# Zel'dovich normalisation and the first-order shift of a Gamow state

## Premises and conventions

I take one electron of uniform mass $m$ in a real central potential $V(r)$ and keep $l=0$. The radial function $u(r)$ is $r$ times the radial wave function, so $u(0)=0$ and

$$-\frac{\hbar^2}{2m}u''+Vu=Eu,\qquad E=\frac{\hbar^2k^2}{2m}.$$

The potential vanishes for $r>a$ and satisfies $\int_0^a r|V|\,dr<\infty$. A delta shell at $r=a$ may be added. The time factor is $e^{-iEt/\hbar}$.

A Gamow state is a solution that is purely outgoing outside the potential. For any $R>a$,

$$u(r)=u(R)\,e^{ik_n(r-R)}\quad(r\ge R),\qquad \mathrm{Re}\,k_n>0,\qquad E_n=E_r-\tfrac{i}{2}\Gamma .$$

The sign of $\mathrm{Im}\,k_n$ follows from the flux. Since $V$ is real, the radial equation and its conjugate give

$$(u^*u'-u\,u^{*\prime})'=(k_n^{*2}-k_n^2)|u|^2=-4i\,\mathrm{Re}k_n\,\mathrm{Im}k_n\,|u|^2 .$$

I integrate from 0 to $R$. The left side gives $2i\,\mathrm{Re}k_n|u(R)|^2$, hence

$$\mathrm{Im}\,k_n=-\frac{|u(R)|^2}{2\int_0^R|u|^2dr}<0 .$$

So $\Gamma>0$, and $|u|$ grows exponentially outside. The integral of $|u|^2$ over all $r$ diverges, and I need another normalisation. The Green function supplies it.

## The outgoing Green function and its pole

Let $\varphi(r,k)$ be the regular solution with $\varphi(0)=0$, $\varphi'(0)=1$, and let $f(r,k)$ be the solution equal to $e^{ikr}$ for $r>a$. Under the premises both are analytic in $k$. Their Wronskian does not depend on $r$, so I evaluate it at $R$:

$$J(k)=f\varphi'-f'\varphi=e^{ikR}\left[\varphi'(R)-ik\varphi(R)\right].$$

The outgoing Green function obeys $(E-H)G=\delta(r-r')$. With $r_<$ and $r_>$ the smaller and larger of $r,r'$, it is

$$G(r,r';k)=-\frac{2m}{\hbar^2}\,\frac{\varphi(r_<,k)f(r_>,k)}{J(k)} .$$

To check the prefactor, I compute the jump of $\partial_rG$ at $r=r'$. It is $-(2m/\hbar^2)(\varphi f'-\varphi'f)/J=2m/\hbar^2$, as the delta function requires.

A Gamow state is a zero of $J$. There $\varphi'(R)=ik_n\varphi(R)$, and $f=c\,\varphi$ with $c=e^{ik_nR}/\varphi(R)$. The denominator is nonzero: $\varphi(R)=0$ would force $\varphi'(R)=0$ and then $\varphi\equiv0$.

For the residue I need $\dot J=dJ/dk$ at $k_n$. Differentiating the equation of $\varphi$ with respect to $k$ gives

$$\dot\varphi''=\left(\frac{2mV}{\hbar^2}-k^2\right)\dot\varphi-2k\varphi,$$

and therefore $(\varphi'\dot\varphi-\varphi\dot\varphi')'=2k\varphi^2$. The bracket vanishes at $r=0$, so

$$\left[\varphi'\dot\varphi-\varphi\dot\varphi'\right]_{R}=2k\int_0^R\varphi^2dr .$$

A delta shell does not spoil this step. It makes $\varphi'$ and $\dot\varphi'$ jump by the same multiple of $\varphi$ and $\dot\varphi$, and the jumps cancel in the bracket.

At the zero of $J$ the derivative of the factor $e^{ikR}$ drops out. I multiply what remains by $\varphi(R)$ and replace $ik_n\varphi$ by $\varphi'$:

$$\varphi(R)e^{-ik_nR}\dot J(k_n)=\left[\varphi\dot\varphi'-\varphi'\dot\varphi-i\varphi^2\right]_R=-2k_n\mathcal N,$$

$$\mathcal N[\varphi]=\int_0^R\varphi^2dr+\frac{i\,\varphi(R)^2}{2k_n}.$$

Thus $\dot J(k_n)=-2k_nc\,\mathcal N$. The zero is simple exactly when $\mathcal N\ne0$, which I take as a premise. Close to it,

$$G\simeq\frac{2m}{\hbar^2}\,\frac{\varphi(r)\varphi(r')}{2k_n\mathcal N\,(k-k_n)}\simeq\frac{\varphi(r)\varphi(r')}{\mathcal N\,(E-E_n)},$$

because $E-E_n\simeq(\hbar^2/2m)\,2k_n(k-k_n)$. The constant $c$ has cancelled.

I now demand that the residue in $E$ be $u(r)u(r')$, the same form as for a bound state with a real wave function. This sets $u=\varphi/\sqrt{\mathcal N}$, or

$$\boxed{\int_0^Ru^2dr+\frac{i\,u(R)^2}{2k_n}=1}$$

The overall sign of $u$ remains free. The square is $u^2$, not $|u|^2$.

## Independence of $R$ and the Gaussian-regularised norm

For $R>a$ I have $u'(R)=ik_nu(R)$. The derivative of the left side with respect to $R$ is

$$u(R)^2+\frac{i}{2k_n}\,2u(R)\,ik_nu(R)=0 .$$

So any matching radius outside the potential gives the same norm. The integral and $u$ are continuous at $a$, so $R=a$ is also allowed, even with a delta shell there.

Next I compare with

$$\lim_{\epsilon\to0^+}\int_0^\infty e^{-\epsilon r^2}u^2dr .$$

The part from 0 to $R$ tends to $\int_0^Ru^2dr$. The outer part is $u(R)^2I_\epsilon$, with

$$I_\epsilon=\int_R^\infty e^{-\epsilon r^2+2ik_n(r-R)}dr .$$

Write $\arg k_n=-\beta$ and assume $\beta<\pi/4$. This is the same as $\mathrm{Re}\,k_n>|\mathrm{Im}\,k_n|$, or $E_r>0$. I choose $\theta$ with $\beta<\theta<\pi/4$ and turn the path to $r=R+se^{i\theta}$, $s\ge0$. The integrand is entire. On the closing arc the Gaussian decays at least as fast as $e^{-\epsilon s^2\cos2\theta}$, up to factors whose exponents are linear in $s$, so the arc contributes nothing in the limit.

On the new ray,

$$\left|e^{-\epsilon r^2}\right|=e^{-\epsilon(R^2+2Rs\cos\theta+s^2\cos2\theta)}\le1,$$

while $|e^{2ik_nse^{i\theta}}|=e^{-2|k_n|s\sin(\theta-\beta)}$ is integrable. Dominated convergence then gives

$$\lim_{\epsilon\to0^+}I_\epsilon=e^{i\theta}\int_0^\infty e^{2ik_nse^{i\theta}}ds=-\frac{1}{2ik_n}=\frac{i}{2k_n}.$$

This is the surface term in the box. For $E_r>0$ the two norms are equal.

## First-order perturbation

I add $\lambda w(r)$, with $w$ real, $w=0$ for $r>R$ and $\int_0^Rr|w|\,dr<\infty$. The function $J(k,\lambda)$ is analytic in both arguments, and $\dot J(k_n,0)\ne0$. By the implicit function theorem a zero $k_\lambda$ continues smoothly from $k_0=k_n$.

Let $\varphi_0$ and $\varphi_\lambda$ be the regular solutions at these zeros. Subtracting their equations crosswise,

$$(\varphi_0\varphi_\lambda'-\varphi_0'\varphi_\lambda)'=\left[\frac{2m}{\hbar^2}\lambda w-(k_\lambda^2-k_0^2)\right]\varphi_0\varphi_\lambda .$$

I integrate from 0 to $R$. Both functions are outgoing at $R$, so the left side is $i(k_\lambda-k_0)\varphi_0(R)\varphi_\lambda(R)$. Dividing out the common factor $k_\lambda^2-k_0^2$ leaves an identity for finite $\lambda$:

$$E_\lambda-E_0=\frac{\lambda\int_0^Rw\,\varphi_0\varphi_\lambda\,dr}{\int_0^R\varphi_0\varphi_\lambda\,dr+\dfrac{i\,\varphi_0(R)\varphi_\lambda(R)}{k_0+k_\lambda}} .$$

As $\lambda\to0$, $\varphi_\lambda\to\varphi_0$ uniformly on $[0,R]$, and the denominator tends to $\mathcal N[\varphi_0]$. With $\delta V=\lambda w$ and the normalised $u$,

$$\boxed{\delta E=\int_0^Ru^2\,\delta V\,dr}$$

to first order in $\lambda$. Since $E=E_r-i\Gamma/2$,

$$\delta E_r=\mathrm{Re}\int_0^Ru^2\delta V\,dr,\qquad \delta\Gamma=-2\,\mathrm{Im}\int_0^Ru^2\delta V\,dr .$$

With $|u|^2$ in place of $u^2$ the integral would be real and the change of width would be lost.

## A core-shell dot with a central charge

**The model.** I take a CdSe core of radius $a$ = 2 nm and represent the ZnS shell by a thin barrier $B\,\delta(r-a)$, where $B$ stands for barrier height times thickness. The assumed strength is $B$ = 1.5 eV nm, and the assumed mass is 0.13 electron masses everywhere. The potential is zero in the core and outside the shell, also by assumption.

At the centre sits a charge $+e$. A bare Coulomb tail would violate the premise that $\delta V$ ends at a finite radius. I therefore assume a compensating charge $-e$ spread uniformly over $r=a$. By Gauss's law the field outside is zero. The electron's energy in the field of these charges is

$$\delta V(r)=-C\left(\frac1r-\frac1a\right)\ (r<a),\qquad \delta V=0\ (r\ge a),\qquad C=\frac{e^2}{4\pi\varepsilon_0\varepsilon}.$$

For the core I use the static dielectric constant $\varepsilon$ = 9.5 of CdSe (compiled value, Rakita 2019), treated as a scalar. The electron's own image energy is left out of the model.

**The unperturbed pole.** I set $z=ka$, $E_0=\hbar^2/(2ma^2)$ and $g=2mBa/\hbar^2$; from here on $E_0$ is this energy unit. Inside, $u\propto\sin kr$. The derivative jump at the shell gives $iz-z\cot z=g$, which rearranges to

$$e^{2iz}=1-\frac{2iz}{g}.$$

With $s=g-2iz$ this reads $se^s=ge^g$. I write $z=p-iq$ and $x=2p$, so $s=(g-2q)-ix$. The imaginary part of the condition gives $g-2q=-x\cot x$. The real part then becomes $-(x/\sin x)e^{-x\cot x}=ge^g$, which needs $\sin x<0$ for $x>0$. The lowest possible interval is $\pi<x<2\pi$, and there

$$h(x)\equiv\ln\frac{-x}{\sin x}-x\cot x=g+\ln g,\qquad q=\tfrac12(g+x\cot x).$$

The derivative $h'(x)=[(1-x\cot x)^2+x^2]/x$ is positive, and $h$ runs from $-\infty$ to $+\infty$ on the interval. There is one root.

Here $g$ = 10.2, $E_0$ = 73.3 meV, and the root gives $p$ = 2.88, $q$ = 0.06410. Since $p>q$, the Gaussian form of the norm applies. From $E=E_0z^2$ I get $E_r=E_0(p^2-q^2)$ = 608.4 meV and $\Gamma=4E_0pq$ = 54.2 meV.

**The norm.** For $u=\sin kr$ and $R=a$, the norm divided by $a$ is

$$N=\int_0^1\sin^2(zt)\,dt+\frac{i\sin^2z}{2z}=\frac12-\frac{\sin z\,e^{-iz}}{2z}=\frac{g+1-2iz}{2(g-2iz)} .$$

The last form uses the pole condition. Its numerator has imaginary part $-2p\ne0$, so $\mathcal N\ne0$ holds here.

**The matrix element.** With $t=r/a$,

$$\delta E=-\frac Ca D,\qquad D=\frac1N\int_0^1\sin^2(zt)\left(\frac1t-1\right)dt .$$

Using $\sin^2(zt)=\frac12[1-\cos(2zt)]$ and the cosine integral $\mathrm{Ci}$,

$$D=\frac1N\left[\frac{\gamma+\ln 2z-\mathrm{Ci}(2z)}{2}-\frac12+\frac{\sin2z}{4z}\right],$$

where $\gamma$ is Euler's constant. The numbers are $C/a$ = 75.8 meV, $\mathrm{Re}\,D$ = 1.25 and $\mathrm{Im}\,D$ = −0.0721. Hence

- $\delta E_r=-(C/a)\,\mathrm{Re}\,D$ = −94.9 meV,
- $\delta\Gamma=2(C/a)\,\mathrm{Im}\,D$ = −10.9 meV.

The attractive centre lowers the level and narrows it.

The step from $u^2$ to the change of width, $\delta\Gamma=-2\,\mathrm{Im}\int_0^Ru^2\delta V\,dr$, can be followed in the profile of $\mathrm{Im}\,u^2$, plotted for the normalised unperturbed state with $a$ = 2 nm, $B$ = 1.5 eV nm and a mass of 0.13 electron masses. It is negative in the inner part of the core, where an attractive $\delta V$ narrows the level, and positive near the shell, where the same sign of $\delta V$ broadens it. The factor $1/r-1/a$ of the central charge favours the inner part, and the net effect is a narrowing.

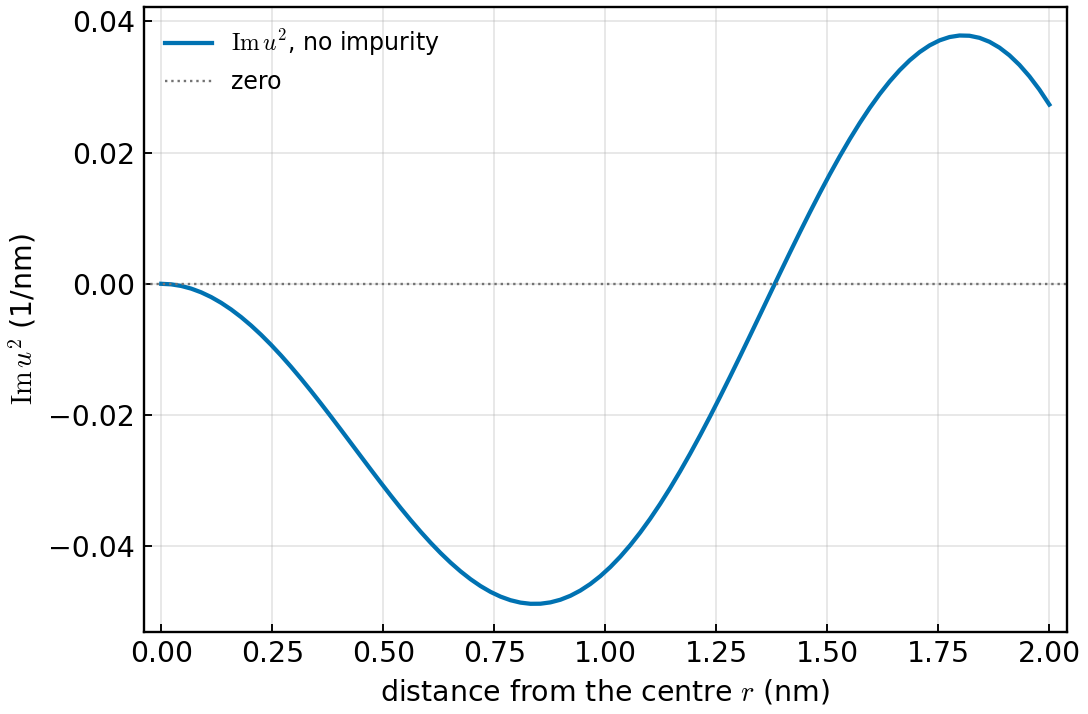

**A check at full impurity strength.** This model can also be solved without expanding in the charge. Let $\kappa=C/(aE_0)$ and $y^2=z^2-\kappa$. In the core the equation is $u''+(y^2+\kappa/t)u=0$, with primes now denoting $d/dt$. Substituting $u=te^{-iyt}M$ turns it into Kummer's equation, and the regular solution is

$$u=t\,e^{-iyt}M\!\left(1+\frac{i\kappa}{2y},\,2,\,2iyt\right).$$

The outgoing condition just outside the shell is $u'(1^-)+(g-iz)u(1)=0$. Call its left side $F(z)$. If a circle encloses one simple zero $z_*$ of $F$ and no other, the residue theorem gives

$$z_*=\frac{\oint z\,dz/F(z)}{\oint dz/F(z)} .$$

I evaluate this on the circle of radius 0.15 about the point 2.64 − 0.055 $i$, which encloses the first-order value of $z$, and take $E=E_0z_*^2$. One step of Halley's method for $F(z)=0$, started at the centre of the circle, reproduces $z_*$ to within $10^{-5}$.

| | $E_r$ (meV) | $\Gamma$ (meV) |
|---|---|---|
| no impurity | 608.4 | 54.2 |
| first order | 513.6 | 43.2 |
| full condition | 509.1 | 43.4 |

These energies and widths belong to the model with its assumed mass, barrier strength and compensating charge. Within it, one complex integral with the Zel'dovich-normalised $u^2$ has supplied both the first-order shift and the first-order change of width.